# Rigid ions, plane waves and transverse phonons in aluminium

**Student:** I have a transverse phonon in fcc aluminium, travelling along [100], and an electron that picks up the reciprocal lattice vector $(200)$. This is an Umklapp process. Does the phonon scatter the electron?

**Lecturer:** In the rigid-ion model it does not. To see why, we need the matrix element, so let us fix the conventions.

The crystal has $N$ ions of mass $M$, one per primitive cell of volume $\Omega$, with periodic boundary conditions. Ion $\mathbf R$ sits at $\mathbf R+\mathbf u_{\mathbf R}$ and carries its potential energy function $v$ along unchanged:

$$V(\mathbf r)=\sum_{\mathbf R}v(\mathbf r-\mathbf R-\mathbf u_{\mathbf R}).$$

The electron states are plane waves $e^{i\mathbf k\cdot\mathbf r}/\sqrt{N\Omega}$. With $\mathbf Q=\mathbf k'-\mathbf k$, define

$$v(\mathbf Q)=\frac1\Omega\int v(\mathbf r)\,e^{-i\mathbf Q\cdot\mathbf r}\,d^3r .$$

The phonons are harmonic, with frequency $\omega_{\mathbf q}$ and real unit polarisation vector $\mathbf e_{\mathbf q}=\mathbf e_{-\mathbf q}$. The wavevector $\mathbf q\neq0$ lies strictly inside the first Brillouin zone. I suppress the branch label; each branch has its own $g$. The coupling $g$ is the coefficient of $a_{\mathbf q}+a^\dagger_{-\mathbf q}$ in $\langle\mathbf k'|V|\mathbf k\rangle$. The claim is

$$g=-i\sqrt{\frac{\hbar}{2NM\omega_{\mathbf q}}}\;(\mathbf Q\cdot\mathbf e_{\mathbf q})\,v(\mathbf Q),\qquad \mathbf Q=\mathbf q+\mathbf G .$$

**Student:** I will believe it when it comes out twice.

## First derivation: the electron momentum moves the ion

**Lecturer:** The electron momentum $\mathbf p$ generates translations, so a displaced potential is a conjugated one:

$$v(\mathbf r-\mathbf R-\mathbf u_{\mathbf R})=e^{-i\mathbf p\cdot\mathbf u_{\mathbf R}/\hbar}\,v(\mathbf r-\mathbf R)\,e^{i\mathbf p\cdot\mathbf u_{\mathbf R}/\hbar}.$$

**Student:** But $\mathbf u_{\mathbf R}$ is itself an operator. May you put it in an exponent like that?

**Lecturer:** Yes. It acts on the ions and $\mathbf p$ acts on the electron, so they commute. The components of $\mathbf u_{\mathbf R}$ also commute with each other. To first order in the displacement, the change of the potential is

$$\delta V=-\frac{i}{\hbar}\sum_{\mathbf R}\left[\mathbf p\cdot\mathbf u_{\mathbf R},\,v(\mathbf r-\mathbf R)\right].$$

Plane waves are eigenstates of $\mathbf p$. The commutator therefore gives the difference of two eigenvalues:

$$\langle\mathbf k'|\delta V|\mathbf k\rangle=-i\sum_{\mathbf R}(\mathbf Q\cdot\mathbf u_{\mathbf R})\,\langle\mathbf k'|v(\mathbf r-\mathbf R)|\mathbf k\rangle .$$

Shifting the integration variable by $\mathbf R$ gives $\langle\mathbf k'|v(\mathbf r-\mathbf R)|\mathbf k\rangle=e^{-i\mathbf Q\cdot\mathbf R}v(\mathbf Q)/N$.

Now insert the normal-mode expansion of the harmonic lattice,

$$\mathbf u_{\mathbf R}=\sum_{\mathbf q'}\sqrt{\frac{\hbar}{2NM\omega_{\mathbf q'}}}\;\mathbf e_{\mathbf q'}\left(a_{\mathbf q'}+a^\dagger_{-\mathbf q'}\right)e^{i\mathbf q'\cdot\mathbf R}.$$

The sum $\sum_{\mathbf R}e^{i(\mathbf q'-\mathbf Q)\cdot\mathbf R}$ equals $N$ if $\mathbf Q-\mathbf q'$ is a reciprocal lattice vector, and zero otherwise. For $\mathbf Q=\mathbf q+\mathbf G$ this selects $\mathbf q'=\mathbf q$. The factor $N$ cancels the $1/N$, and the coefficient of $a_{\mathbf q}+a^\dagger_{-\mathbf q}$ is the claimed $g$.

**Student:** What became of the undisplaced crystal? It has a matrix element too.

**Lecturer:** That element contains $\sum_{\mathbf R}e^{-i\mathbf Q\cdot\mathbf R}$, which vanishes unless $\mathbf Q$ is a reciprocal lattice vector. Ours is not, because $\mathbf q\ne0$ lies inside the first zone.

## Second derivation: a frozen wave and its energy

**Student:** The square root came ready-made with the mode expansion. Can you get it without that expansion?

**Lecturer:** Yes, from the energy of a classical wave. Excite one mode and look at it at one instant:

$$\mathbf u_{\mathbf R}=A\,\mathbf e_{\mathbf q}\cos(\mathbf q\cdot\mathbf R+\varphi),$$

where $\varphi$ contains the running phase $-\omega_{\mathbf q}t$. The matrix element of the distorted crystal, with no expansion yet, is

$$\langle\mathbf k'|V|\mathbf k\rangle=\frac{v(\mathbf Q)}{N}\sum_{\mathbf R}e^{-i\mathbf Q\cdot\mathbf R}\,e^{-iz\cos(\mathbf q\cdot\mathbf R+\varphi)},\qquad z=A\,\mathbf Q\cdot\mathbf e_{\mathbf q}.$$

The Jacobi–Anger expansion, $e^{-iz\cos\theta}=\sum_n(-i)^nJ_n(z)e^{in\theta}$, splits this into harmonics. Harmonic $n$ survives the lattice sum if $n\mathbf q-\mathbf Q$ is a reciprocal lattice vector. At $\mathbf Q=\mathbf q+\mathbf G$ the harmonic $n=1$ contributes

$$-i\,J_1(z)\,e^{i\varphi}\,v(\mathbf Q).$$

**Student:** Couldn't other harmonics land on the same $\mathbf Q$?

**Lecturer:** They can, if $(n-1)\mathbf q$ is a reciprocal lattice vector. For $n=0$ that would require $\mathbf q$ itself to be one, and for $n=-1$ it would require $2\mathbf q$ to be one. Both are excluded for a nonzero $\mathbf q$ strictly inside the zone. What remains has $|n|\ge2$ and starts at order $A^2$ or higher. Since $J_1(z)=z/2$ to first order, the part linear in $A$ is

$$-\frac{i}{2}\,A\,(\mathbf Q\cdot\mathbf e_{\mathbf q})\,e^{i\varphi}\,v(\mathbf Q).$$

**Student:** That is a classical amplitude. Where is $\hbar$?

**Lecturer:** It enters through the energy. The squared sine in the kinetic energy averages to one half over the lattice, so the kinetic energy is $NM\omega_{\mathbf q}^2A^2/4$. The harmonic potential energy of this running wave has the same value, and the total is $NM\omega_{\mathbf q}^2A^2/2$.

In quantum terms, put mode $\mathbf q$ in a coherent state, $a_{\mathbf q}|\alpha\rangle=\alpha|\alpha\rangle$, and leave the other modes in their ground states. The mean displacement then moves classically, and the energy above the ground state, $\hbar\omega_{\mathbf q}|\alpha|^2$, equals the classical energy of that motion. Hence

$$A=|\alpha|\sqrt{\frac{2\hbar}{NM\omega_{\mathbf q}}} .$$

The phase of $a_{\mathbf q}$ is a convention, which we fix by $\alpha=|\alpha|e^{i\varphi}$. The expectation value of $g(a_{\mathbf q}+a^\dagger_{-\mathbf q})$ is $g\alpha$. Setting it equal to the linear part above gives

$$g=-\frac i2\sqrt{\frac{2\hbar}{NM\omega_{\mathbf q}}}\,(\mathbf Q\cdot\mathbf e_{\mathbf q})\,v(\mathbf Q)=-i\sqrt{\frac{\hbar}{2NM\omega_{\mathbf q}}}\,(\mathbf Q\cdot\mathbf e_{\mathbf q})\,v(\mathbf Q).$$

## The selection rule, and aluminium

**Student:** Good, the two agree. A transverse phonon has $\mathbf q\cdot\mathbf e_{\mathbf q}=0$, so

$$\mathbf Q\cdot\mathbf e_{\mathbf q}=\mathbf G\cdot\mathbf e_{\mathbf q}.$$

It needs $\mathbf G\neq0$. My process has $\mathbf G\neq0$. Why doesn't it couple?

**Lecturer:** Because $\mathbf G\ne0$ is necessary but not sufficient. The vector $\mathbf G$ must also have a component along the polarisation. Let $a$ be the cube edge and write

$$\mathbf q=\frac{2\pi}{a}(\xi,0,0),\quad 0<\xi<1,\qquad \mathbf G=\frac{2\pi}{a}(h,k,l).$$

For fcc, $h,k,l$ are all even or all odd. Here is the factor $\mathbf Q\cdot\mathbf e_{\mathbf q}$ in units of $2\pi/a$:

| $\mathbf G$ | transverse, $\mathbf e=[010]$ | longitudinal, $\mathbf e=[100]$ |
|---|---|---|
| $(000)$ | $0$ | $\xi$ |
| $(200)$ | $0$ | $\xi+2$ |
| $(020)$ | $2$ | $\xi$ |
| $(111)$ | $1$ | $\xi+1$ |

Your $(200)$ is parallel to $\mathbf q$, hence perpendicular to the polarisation.

**Student:** The two transverse modes along [100] are degenerate. Suppose I rotate the polarisation?

**Lecturer:** Take $\mathbf e=(0,\cos\theta,\sin\theta)$. The factor becomes $k\cos\theta+l\sin\theta$, which is zero for $(200)$ at every $\theta$. Summed over two orthogonal transverse modes, the square of the factor is $k^2+l^2$, independent of $\theta$. That sum is $0$ for $(200)$, $4$ for $(020)$ and $2$ for $(111)$.

The line for $(200)$ stays at zero throughout, while the curves for $(020)$ and $(111)$ each cross zero at a single angle. Plotted is the factor $\mathbf Q\cdot\mathbf e$ for a transverse phonon along [100], as its polarisation turns through half a circle; the value of $\xi$ does not matter here.

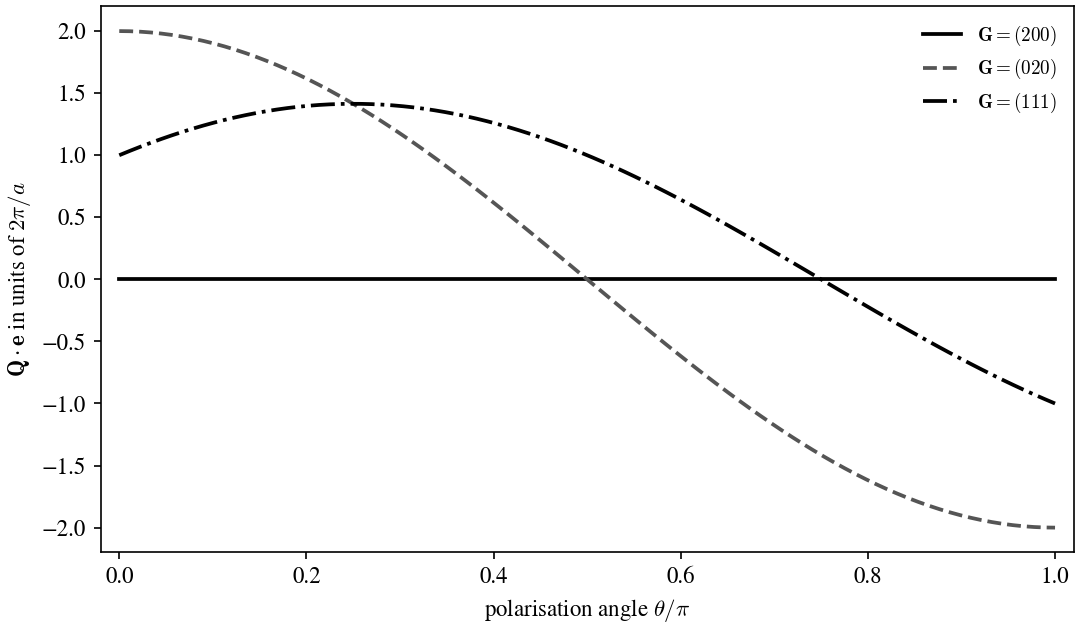

**Student:** And if I relabel the phonon by adding a reciprocal lattice vector to $\mathbf q$?

**Lecturer:** Then $\mathbf G$ changes by the opposite amount, while $\mathbf Q$, the displacement pattern and $g$ stay the same. The words "transverse" and "Umklapp" in the rule refer to $\mathbf q$ in the first zone.

**Student:** Then give me a size for a process that is allowed, say $(020)$.

**Lecturer:** Compare it with the longitudinal phonon of the same $\mathbf q$ at $\mathbf G=0$. Assume linear dispersion. For a cubic crystal of density $\rho$, elasticity along [100] gives $\omega_L=q\sqrt{C_{11}/\rho}$ and $\omega_T=q\sqrt{C_{44}/\rho}$. The mass, the density and the cube edge cancel, leaving

$$\left|\frac{g_T}{g_L}\right|=\frac{2}{\xi}\left(\frac{C_{11}}{C_{44}}\right)^{1/4}\left|\frac{v(\mathbf Q)}{v(\mathbf q)}\right| .$$

The compiled room-temperature values for aluminium are $C_{11}=$ 106.75 GPa and $C_{44}=$ 28.34 GPa (listed by D. N. Blaschke). At $\xi=$ 0.1 the factor in front of the potential ratio is 27.9. The two couplings are equal in magnitude when $|v(\mathbf Q)/v(\mathbf q)|=$ 0.0359.

**Student:** So the transverse coupling is the larger one?

**Lecturer:** That depends on $v$ at two different wavevectors, which we have not specified. The zero for $(200)$ needs no such knowledge: it holds for any finite $v(\mathbf Q)$.

**Student:** Can an electron on the Fermi surface take a step as long as $(020)$?

**Lecturer:** Use a free-electron sphere with an assumed 3 electrons per ion, and neglect the phonon energy. Both ends of the step can lie on the sphere if $|\mathbf Q|\le2k_F$. With four ions per cube and $Z$ electrons per ion, $k_F=(12\pi^2Z)^{1/3}/a$. In units of $2\pi/a$, the diameter $2k_F$ is 2.25 and $|\mathbf Q|=\sqrt{\xi^2+4}$ is 2.00. The step fits in this model.

## What each route assumes

**Student:** Which premises do the routes share, and which are their own?

**Lecturer:** Both assume potentials that move rigidly, plane-wave electrons, one ion per primitive cell, harmonic phonons, and a coupling taken to first order in the displacement. Both use the lattice sum to obtain $\mathbf Q=\mathbf q+\mathbf G$.

- **The momentum route** assumes the quantised normal-mode expansion, including its prefactor. It treats the displacement as an operator throughout. It needs $\mathbf e_{-\mathbf q}^*=\mathbf e_{\mathbf q}$, but not a real polarisation vector.
- **The frozen-wave route** assumes that the coupling has the form $g(a_{\mathbf q}+a^\dagger_{-\mathbf q})$, and finds $g$ by matching. It takes the prefactor from the equality of classical and coherent-state energies. As written, it uses a real polarisation vector, and it needs $2\mathbf q$ not to be a reciprocal lattice vector.

**Student:** And the selection rule?

**Lecturer:** It adds one premise, $\mathbf q\cdot\mathbf e_{\mathbf q}=0$. If a mode has $\mathbf q\cdot\mathbf e_{\mathbf q}\ne0$, it couples at $\mathbf G=0$ wherever $v(\mathbf q)\neq0$. If the mode is purely transverse, look for a $\mathbf G$ with a component along $\mathbf e_{\mathbf q}$. For your phonon, $(200)$ has none.